# How much exposure coats a deep hole? Reading it back from coated depths

Trimethylaluminium is dosed into cylindrical capacitor holes to grow Al₂O₃ by atomic layer deposition. Each hole has diameter $d$, depth $L$ and a flat closed bottom, with aspect ratio $A=L/d=$ 60. You will infer two model parameters from coated depths, carry the data errors through, and then find the exposure that coats the whole hole. Cover the text below each **Predict** until you have an answer.

## The data

These values were made for the exercise and rounded as data are.

- Precursor pressure at the mouth: $p=$ 1.00 ± 0.02 Pa
- Temperature: $T=$ 500 K, taken as free of error
- Hole diameter: $d=$ 100 ± 2 nm
- Hole depth: $L=$ 6000 nm, taken as free of error
- Molecular mass of the monomer Al(CH₃)₃: $m=$ 72.09 amu

| Reading | Dose time $t$ (s) | Coated depth $z$ (nm) |
|---|---|---|
| 1 | 0.100 | 1370 |
| check | 0.400 | 2850 |
| 2 | 1.100 | 4780 |

Each depth has a standard error $\sigma_z=$ 20 nm, and the dose times are taken as free of error. All errors are independent. Readings 1 and 2 will fix the parameters; the check reading is held back.

## Conventions and premises

The mouth flux $\phi_0$ is the one-way flux that the outside gas sends onto the mouth plane, per area and time. It isn't the net flux into the hole. For a Maxwellian gas of density $n_0=p/k_BT$ and mean speed $\bar v=\sqrt{8k_BT/\pi m}$,

$$\phi_0=\frac{n_0\bar v}{4}=\frac{p}{\sqrt{2\pi m k_BT}} .$$

The exposure is $E=\phi_0t$. The saturation density $K$ is the number of precursor molecules adsorbed per wall area in one dose.

The model rests on these premises:

1. Molecules collide with the walls, not with each other, and leave a wall with a cosine distribution.
2. The wall is saturated down to a sharp front at depth $z$ and bare below it. Every molecule that reaches the front is adsorbed there.
3. The gas profile is steady at each front position.
4. The diameter stays at $d$, and every dose starts from a bare wall.

## Step 1: from wall hits to a diffusivity

**Predict:** a molecule leaves the wall of a long cylinder. How does its mean square axial step scale with $d$?

Let $\beta$ be the angle between the flight and the hole axis. Project the flight onto the cross-section, and let $\psi$ be the angle between this projection and the wall normal. The projected chord is $d\cos\psi$, so the axial step is $\Delta z=d\cos\psi\cot\beta$. The cosine law gives the probability density $\sin^2\beta\cos\psi/\pi$ in $\beta$ and $\psi$. Hence

$$\langle\Delta z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^{\pi}\cos^2\beta\,d\beta=\frac{2d^2}{3}.$$

At gas density $n$ the wall receives $\pi d\,n\bar v/4$ hits per length and time, while the hole holds $n\pi d^2/4$ molecules per length. Each molecule therefore hits the wall at the rate $\bar v/d$. Successive steps are independent and have zero mean, so

$$D=\frac12\,\frac{\bar v}{d}\,\langle\Delta z^2\rangle=\frac{\bar v d}{3}.$$

## Step 2: the flux that reaches the front

Let $n_m$ be the density just inside the mouth, and write $\phi_m=n_m\bar v/4$. With zero density at the front, the net flux per cross-sectional area is

$$J=\frac{Dn_m}{z}=\frac43\cdot\frac dz\,\phi_m .$$

The ends of the gas column add a resistance of their own. Model it by $\phi_0-\phi_m=bJ$, with a constant, dimensionless $b$. If the mouth merely exchanges the two one-way fluxes, then $J=\phi_0-\phi_m$ and $b=1$. Here $b$ is left free for the data to decide. Eliminating $\phi_m$ gives

$$J=\frac{\phi_0}{b+\tfrac34 a},\qquad a=\frac zd .$$

## Step 3: the front advances

**Predict:** the deeper the front, the smaller the flux. Will the exposure grow as $a$ or as $a^2$?

Molecules arriving in time $dt$ cover a new ring of wall:

$$J\,\frac{\pi d^2}{4}\,dt=K\pi d\,dz
\quad\Rightarrow\quad
\phi_0\,dt=K\left(4b+3a\right)da .$$

Integration from the mouth gives

$$\phi_0t=K\left(4ba+\tfrac32a^2\right).$$

When the front reaches the bottom, an area $\pi d^2/4$ is still bare. Take the same end resistance $b$ while it fills. The flux is then $\phi_0/(b+\tfrac34\cdot A)$, and the bottom needs the further exposure $K(b+\tfrac34\cdot A)$. The total is

$$E=K\left[\tfrac32A^2+\left(4b+\tfrac34\right)A+b\right].$$

For fixed $b$, the ratio $E/(KA^2)$ tends to $\tfrac32$ as $A\to\infty$. To leading order,

$$\boxed{E\simeq\tfrac32KA^2}$$

The end resistance and the bottom enter at lower order in $A$.

## Step 4: turn the model into a straight line

**Predict:** the time is quadratic in depth. What should you plot against $z$ to get a straight line?

Divide the time by the depth:

$$y=\frac tz=I+Sz,\qquad I=\frac{4bK}{\phi_0d},\qquad S=\frac32\cdot\frac{K}{\phi_0d^2}.$$

Readings 1 and 2 give

$$S=\frac{y_2-y_1}{z_2-z_1},\qquad I=y_1-Sz_1,$$

and the parameters follow:

$$K=\tfrac23\phi_0d^2S,\qquad b=\frac{3I}{8Sd}.$$

The numbers are:

- $\phi_0=$ 1.39 × 10²² m⁻² s⁻¹
- $S=$ 0.0461 s µm⁻²
- $I=$ 0.00986 s µm⁻¹
- $K=$ 4.26 nm⁻²
- $b=$ 0.803

**Pause:** what would happen if you used the leading law on reading 1 alone?

You would compute $\tfrac23\phi_0d^2t_1/z_1^2$. Since $t_1/z_1^2=S+I/z_1$, this exceeds the two-reading value of $K$ by the fraction $I/(Sz_1)$, which is 15.6 %. For reading 2 the same fraction is 4.48 %. The excess falls as $1/z$, as it must for a term of lower order.

## Step 5: face the held-back reading

Solving $Sz^2+Iz=t$ for the positive root gives

$$z(t)=\frac12\cdot\frac{-I+\sqrt{I^2+4St}}{S}.$$

At the check time the model predicts 2841 nm, against a reading of 2850 nm. The difference is smaller than $\sigma_z$, so this reading gives no reason to reject the model.

Coated depth $z$ runs along the horizontal axis, and $t/z$ is plotted against it for the full model and for its leading term alone, with $S=$ 0.0461 s µm⁻² and $I=$ 0.00986 s µm⁻¹ held fixed. The full line passes through readings 1 and 2 by construction, and the check reading falls close to it. The leading term runs parallel to the full line, lower by $I$ at every depth.

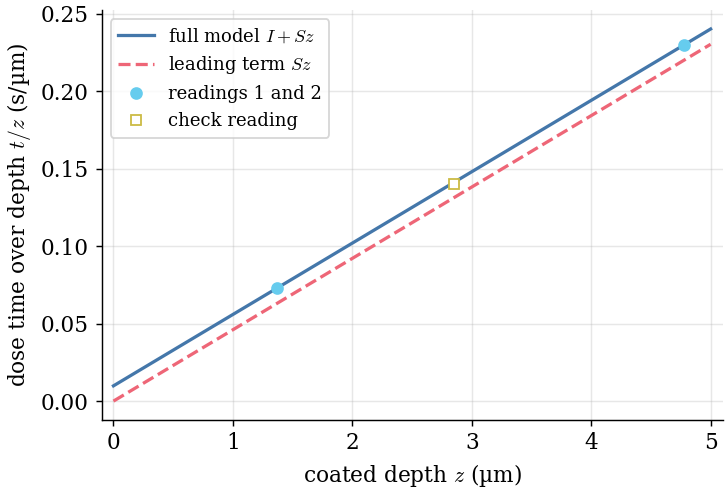

Premise 3 can be checked too. Gas at the full outside density would store $\tfrac14n_0d/K$ molecules in the hole for each molecule adsorbed on the same length of wall. This ratio is 8.5 × 10⁻⁷, so filling the hole with gas takes a tiny share of the molecules supplied.

## Step 6: carry the errors through

**Predict:** if $z_1$ is read too large, does $S$ rise or fall?

A change $\delta z_i$ at fixed time changes $y_i$ by $-y_i\,\delta z_i/z_i$. Define

$$g_i=\frac{y_i}{z_i}+S,\qquad \Delta=z_2-z_1 .$$

Differentiating the formulas for $S$ and $I$ gives, to first order,

$$\delta S=\frac{g_1\delta z_1-g_2\delta z_2}{\Delta},\qquad
\delta I=\frac{-z_2g_1\delta z_1+z_1g_2\delta z_2}{\Delta}.$$

So $S$ rises and $I$ falls when $z_1$ is read too large. Their errors pull in opposite directions.

For $K$, use $K\propto p\,d^2S$:

$$\left(\frac{\sigma_K}{K}\right)^2=\left(\frac{\sigma_p}{p}\right)^2+\left(\frac{2\sigma_d}{d}\right)^2+\left(\frac{\sigma_S}{S}\right)^2,
\qquad \sigma_S=\frac{\sigma_z}{\Delta}\sqrt{g_1^2+g_2^2}.$$

The three relative contributions are 2.0 % from pressure, 4.0 % from diameter and 1.7 % from the depths. The diameter contributes most. The result is

$$K=(\text{4.26}\pm\text{0.20})\ \text{nm}^{-2}.$$

For $b\propto I/(Sd)$, combine the changes of $I$ and $S$ before squaring, because both come from the same two depths:

$$\frac{\delta b}{b}=-\frac{g_1}{\Delta}\left(\frac{z_2}{I}+\frac1S\right)\delta z_1+\frac{g_2}{\Delta}\left(\frac{z_1}{I}+\frac1S\right)\delta z_2-\frac{\delta d}{d}.$$

Adding the squares of the three independent terms gives $b=$ 0.80 ± 0.25. The value $b=1$ lies within one standard error. The value $b=0$ lies more than three first-order standard errors away.

## Step 7: the exposure for the whole hole

**Predict:** the diameter dominates the error of $K$. Does it also dominate the error of the leading exposure for this fixed depth $L$?

Insert $K=\tfrac23\phi_0d^2S$ and $A=L/d$:

$$\tfrac32KA^2=\phi_0SL^2 .$$

The diameter cancels. An error in $d$ shifts $K$ and $A^2$ by opposite relative amounts, so treating them as independent would be wrong. What remains is the error of $p$ and $S$:

$$\tfrac32KA^2=(\text{2.30 × 10⁴}\pm\text{610})\ \text{nm}^{-2}.$$

At the same mouth flux, the corresponding time is $SL^2=$ 1.66 s, from which the pressure cancels as well.

The full model adds the lower orders. Coating the side wall takes $t_w=IL+SL^2$. Substituting the changes from Step 6,

$$\delta t_w=\frac L\Delta\left[(L-z_2)g_1\,\delta z_1-(L-z_1)g_2\,\delta z_2\right].$$

This gives $t_w=$ 1.718 ± 0.016 s. Its relative error is smaller than that of $SL^2$, because the opposing errors of $I$ and $S$ partly cancel.

The bottom takes the further time

$$t_b=\frac K{\phi_0}\left(b+\tfrac34\cdot A\right)=\frac d4\,(I+2SL),$$

or 0.014 s. The total is 1.732 s, and the leading term supplies 95.8 % of it.

**Last prediction:** a second hole has the same diameter, twice the depth and the same $K$. By what factor does its leading exposure grow?

It quadruples, since $A$ doubles. The term linear in $A$ only doubles, so the leading term supplies a larger share of the total in the deeper hole.